# Equivalent disturb time of a program staircase

Dear colleague,

An inhibited cell on the selected word line receives every pulse of the program staircase, each at a different voltage. Its accumulated disturb can be expressed as one time: the time for which the last pulse would have to be held to produce the same disturb. For $M$ pulses of length $t$ and step $h$ this time is

$$
t_{\mathrm{eq}}=t\,\frac{1-q^{M}}{1-q},\qquad q=10^{-h(1-r/N)/S}.
$$

Here $N$ is the number of cells in the string, $r$ is the boost ratio of its floating channel, and $S$ is the rise in gate-to-channel voltage that multiplies the disturb rate by ten. The ratio $r/N$ is the rise of the channel potential per volt on the program gate. The derivation follows from the premises below.

## Conventions and premises

Potentials are measured from a grounded body. The pulses are numbered $k=1,\dots,M$, and the program gate is at

$$
V_k=V_1+(k-1)h,\qquad h>0,
$$

during pulse $k$. The disturb $\delta$ is the upward threshold shift of the inhibited cell, in volts, counted from the start of the staircase. The drive $U_k=V_k-\varphi_k$ is the voltage from program gate to channel, where $\varphi_k$ is the channel potential during pulse $k$.

1. **Pulses.** Each pulse is rectangular, and disturb accumulates during the pulses alone.
2. **Starting state.** Before each pulse all $N$ gates are at $V_s$ and the channel is at $\varphi_0$. The channel is then isolated. The program gate rises to $V_k$ and the other $N-1$ gates rise to the pass voltage $V_P$. The values $V_s$, $\varphi_0$ and $V_P$ are the same for every pulse.
3. **Channel.** The isolated channel is one equipotential conductor. Each cell contributes a constant capacitance $C_g>0$ between gate and channel and a constant capacitance $C_b>0$ between channel and body. Leakage and tunnelling leave the channel potential unchanged during a pulse, including a last pulse extended to $t_{\mathrm{eq}}$.
4. **Rate.** At zero accumulated disturb the rate $R(U)=d\delta/d\tau$, with $\tau$ the time, obeys
$$
R(U)=R(U_M)\,10^{(U-U_M)/S},\qquad S>0,
$$
over the range of drives that the staircase covers.
5. **Small disturb.** The disturb already accumulated does not change the rate. This premise is replaced by a weaker one further on.

## Step one: the boosted channel

The charge on the channel conductor is the sum of its capacitor charges and a constant $Q_s$ induced by the charge stored in the cells:

$$
Q=\sum_{i=1}^{N}C_g(\varphi-V_i^{\mathrm{gate}})+NC_b\,\varphi+Q_s .
$$

Isolation makes $Q$ the same before and after the gates rise. Subtracting the two expressions removes $Q_s$ and gives

$$
N(C_g+C_b)(\varphi_k-\varphi_0)=C_g\big[(N-1)(V_P-V_s)+(V_k-V_s)\big].
$$

Define the boost ratio

$$
r=\frac{C_g}{C_g+C_b},\qquad 0<r<1 .
$$

It is the channel rise per volt when all $N$ gates rise together. Division by $N(C_g+C_b)$ then yields

$$
\varphi_k=\varphi_0+\frac{r}{N}\big[(N-1)(V_P-V_s)+(V_k-V_s)\big].
$$

The program gate is one gate among $N$, so its share of the boost is $r/N$ per volt.

## Step two: the drive from pulse to pulse

Subtract $\varphi_k$ from $V_k$ and collect the terms that contain $V_k$:

$$
U_k=\Big(1-\frac rN\Big)V_k-B,\qquad
B=\varphi_0+\frac rN\big[(N-1)V_P-NV_s\big].
$$

By the second premise $B$ does not depend on $k$. It therefore cancels in the difference between two pulses:

$$
U_M-U_k=\Big(1-\frac rN\Big)(V_M-V_k)=(M-k)\,h\Big(1-\frac rN\Big).
$$

The gate rises by $h$ per pulse, the channel follows by $hr/N$, and the drive rises by the remainder. Since $0<r/N<1$, this remainder is positive and smaller than $h$.

The pass voltage and the precharge set the level of the drive through $B$, and hence the rate during the last pulse. They do not enter the ratio of the rates in two pulses.

## Step three: the rates

Write $R_k=R(U_k)$. Inserting the drive difference into the rate law gives

$$
R_k=R_M\,10^{-(M-k)h(1-r/N)/S}=R_M\,q^{M-k},
\qquad q=10^{-h(1-r/N)/S}.
$$

The exponent of ten in $q$ is negative, so $0<q<1$. Each pulse has a rate smaller by the factor $q$ than the pulse after it.

## Step four: the sum over the staircase

By the third premise the drive is constant within a pulse, and by the fifth the rate is then constant too. Pulse $k$ adds $R_kt$, and the staircase leaves

$$
\delta=t\sum_{k=1}^{M}R_k=R_M\,t\sum_{k=1}^{M}q^{M-k}.
$$

Set $j=M-k$. As $k$ runs from $1$ to $M$, $j$ runs from $M-1$ down to $0$, so

$$
\delta=R_M\,t\,G,\qquad G=\sum_{j=0}^{M-1}q^j .
$$

Multiplying $G$ by $1-q$ makes neighbouring terms cancel:

$$
(1-q)G=(1+q+\dots+q^{M-1})-(q+q^2+\dots+q^M)=1-q^M .
$$

Because $q\neq1$, division is allowed and $G=(1-q^M)/(1-q)$.

The last pulse held for a time $T$ produces the disturb $R_MT$. Equating this to $\delta$ and dividing by $R_M>0$ gives

$$
\boxed{\,t_{\mathrm{eq}}=t\,\frac{1-q^{M}}{1-q}\,}
$$

The rate $R_M$ has cancelled. The equivalent time follows from the pulse length, the number of pulses and $q$; the size of the disturb requires $R_M$ as well.

## What the formula says

**Bounds.** For $M\ge2$ the sum $G$ contains one term equal to 1 and $M-1$ terms between 0 and 1. Hence

$$
t<t_{\mathrm{eq}}<Mt,\qquad t_{\mathrm{eq}}<\frac{t}{1-q}.
$$

The second bound does not contain $M$. Adding earlier, lower pulses to a staircase with a fixed last pulse cannot carry the equivalent time past it. In the limit $q\to1$ every term of $G$ tends to 1, and $t_{\mathrm{eq}}\to Mt$.

**Share of the last pulses.** The last $m$ pulses contribute the terms $j=0,\dots,m-1$. Their share of the disturb is

$$
f_m=\frac{1-q^m}{1-q^M}.
$$

**Cells inhibited part-way.** In triple-level programming a cell that has reached its target state is inhibited for the rest of the staircase. Suppose its string floats during the last $m$ pulses, under the same premises. The sum then has $m$ terms, and

$$
t_{\mathrm{eq}}^{(m)}=t\,\frac{1-q^m}{1-q}.
$$

This time refers to that cell's own rate in the last pulse. Two cells with different stored charge can have different values of $R_M$, so a comparison of their equivalent times is not yet a comparison of their disturbs.

**Halving the step.** Keep the last voltage and the pulse length, replace $h$ by $h/2$, and use $2M$ pulses. The first pulse then lies at $V_1-h/2$. The factor between neighbouring pulses becomes $\sqrt q$, and $(\sqrt q)^{2M}=q^M$. Therefore

$$
t_{\mathrm{eq}}'=t\,\frac{1-q^M}{1-\sqrt q}=(1+\sqrt q)\,t_{\mathrm{eq}},
$$

where $1-q=(1-\sqrt q)(1+\sqrt q)$ was used. The total pulse time doubles, while the equivalent time grows by a factor smaller than two.

**The program gate's own boost.** Leaving out $r/N$ would replace $q$ by $q_0=10^{-h/S}$, which is smaller than $q$. Since $G$ increases with $q$ for $M\ge2$, the omission makes the equivalent time too short. The reason is that the channel is lower in the earlier pulses, so their drive falls by less than the gate voltage does.

## Removing the small-disturb premise

Replace the fifth premise by this one: an accumulated shift $\delta$ acts on the rate like a reduction of the drive by $\delta$, the channel potential is unaffected by it, and the exponential rate law holds down to the reduced drives. During pulse $k$ the shift then obeys

$$
\frac{d\delta}{d\tau}=R_k\,10^{-\delta/S}=R_k\,e^{-\lambda\delta},
\qquad \lambda=\frac{\ln 10}{S}.
$$

Multiplication by $\lambda e^{\lambda\delta}$ turns the left side into a total derivative:

$$
\frac{d}{d\tau}e^{\lambda\delta}=\lambda R_k .
$$

The right side is constant within a pulse, so each pulse raises $e^{\lambda\delta}$ by $\lambda R_kt$. Starting from $\delta=0$, the staircase ends at

$$
e^{\lambda\delta}-1=\lambda t\sum_{k=1}^{M}R_k=\lambda R_M\,t_{\mathrm{eq}} .
$$

The last pulse held for a time $T$, also starting from $\delta=0$, gives $e^{\lambda\delta}-1=\lambda R_MT$. The two shifts are equal exactly when $T=t_{\mathrm{eq}}$. The equivalent time is thus unchanged by this feedback, while the shift itself becomes

$$
\delta=\frac1\lambda\ln\!\big(1+\lambda R_M t_{\mathrm{eq}}\big).
$$

To see when the linear result $\delta_{\mathrm{lin}}=R_Mt_{\mathrm{eq}}$ suffices, set $y=\lambda\delta_{\mathrm{lin}}$. For $s\ge0$ one has $0\le 1-1/(1+s)=s/(1+s)\le s$. Integration from $0$ to $y$ gives

$$
0\le y-\ln(1+y)\le\frac{y^2}{2}.
$$

Division by $y$ shows that the linear shift is too large by at most the fraction $y/2$ of itself. “Small disturb” therefore means $\lambda R_Mt_{\mathrm{eq}}\ll1$, or equivalently a linear shift much smaller than $S/\ln10$.

## Illustration: triple-level programming

Take a model string that is programmed to eight threshold states with steps of 0.2 V. The cell considered stays in the erased state and is inhibited throughout the staircase. All other inputs are assumed parameters of the model:

| Quantity | Assumed value |
|---|---|
| Number of pulses $M$ | 25 |
| Pulse length $t$ | 10 µs |
| Cells in the string $N$ | 64 |
| Boost ratio $r$ | 0.8 |
| Drive per tenfold rate $S$ | 1 V |
| First program voltage $V_1$ | 15 V |
| Pass voltage $V_P$ | 8 V |
| Starting gate voltage $V_s$ | 0 V |
| Starting channel potential $\varphi_0$ | 1 V |
| Rate in the last pulse $R_M$ | 50 V/s |

The last pulse is at $V_M=V_1+(M-1)h$, which is 19.8 V. The charge balance puts the channel at 7.55 V during this pulse, so the drive is 12.3 V. In the first pulse the drive is 7.51 V.

The drive rises by $h(1-r/N)$, or 0.1975 V, per pulse. This gives

$$
q=10^{-h(1-r/N)/S},
$$

with the value 0.6346. The equivalent time is then

$$
t_{\mathrm{eq}}=t\,\frac{1-q^M}{1-q},
$$

which comes to 27.4 µs, against a total pulse time $Mt$ of 250 µs. The staircase disturbs the cell as much as 2.74 pulses at the last voltage. Its last 5 pulses supply 89.7 percent of the linear disturb.

The equivalent time $t_{\mathrm{eq}}$ is plotted against the step $h$ for staircases of 5, 10 and 25 pulses, together with the bound $t/(1-q)$, at fixed $t$ = 10 µs, $N$ = 64, $r$ = 0.8 and $S$ = 1 V. At small steps the curves lie apart, and more pulses give a longer equivalent time. At larger steps they merge with the bound, and at the step of 0.2 V the curve for 25 pulses already lies on it to within the resolution of the plot.

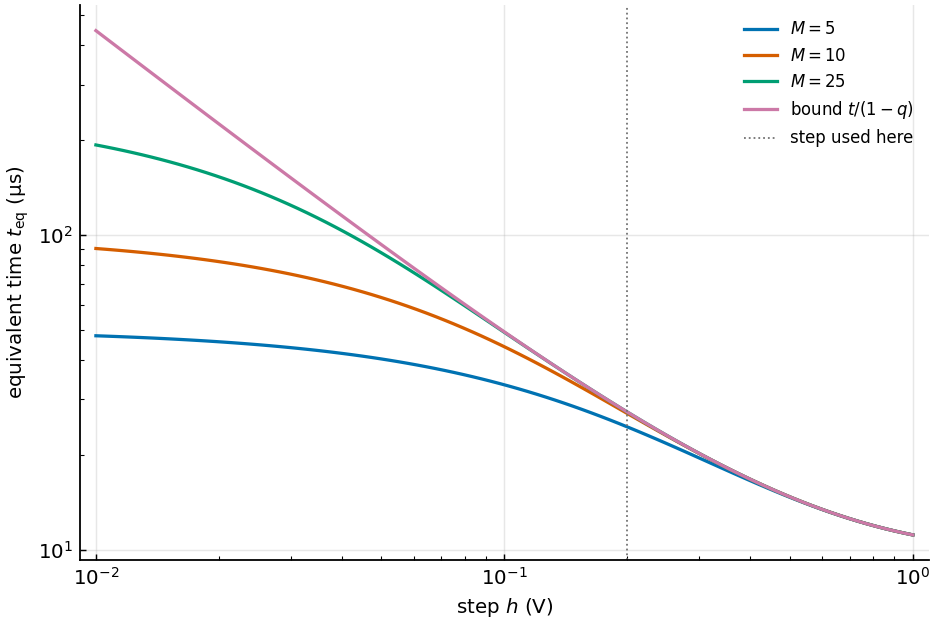

A second cell reaches its target state earlier and is inhibited for the last 10 pulses, an assumed number. Its equivalent time is 27.1 µs, referred to its own rate in the last pulse.

With half the step, twice the number of pulses and the same last voltage, the erased cell's equivalent time becomes 49.2 µs. The factor $1+\sqrt q$ is 1.80.

For the original staircase the linear disturb $R_Mt_{\mathrm{eq}}$ is 1.37 mV. The formula with feedback gives 1.37 mV. The linear value is too large by 0.16 percent of itself, within the derived bound $y/2$ of 0.16 percent. For these model parameters, one staircase and one last-voltage pulse of 27.4 µs leave the same threshold shift.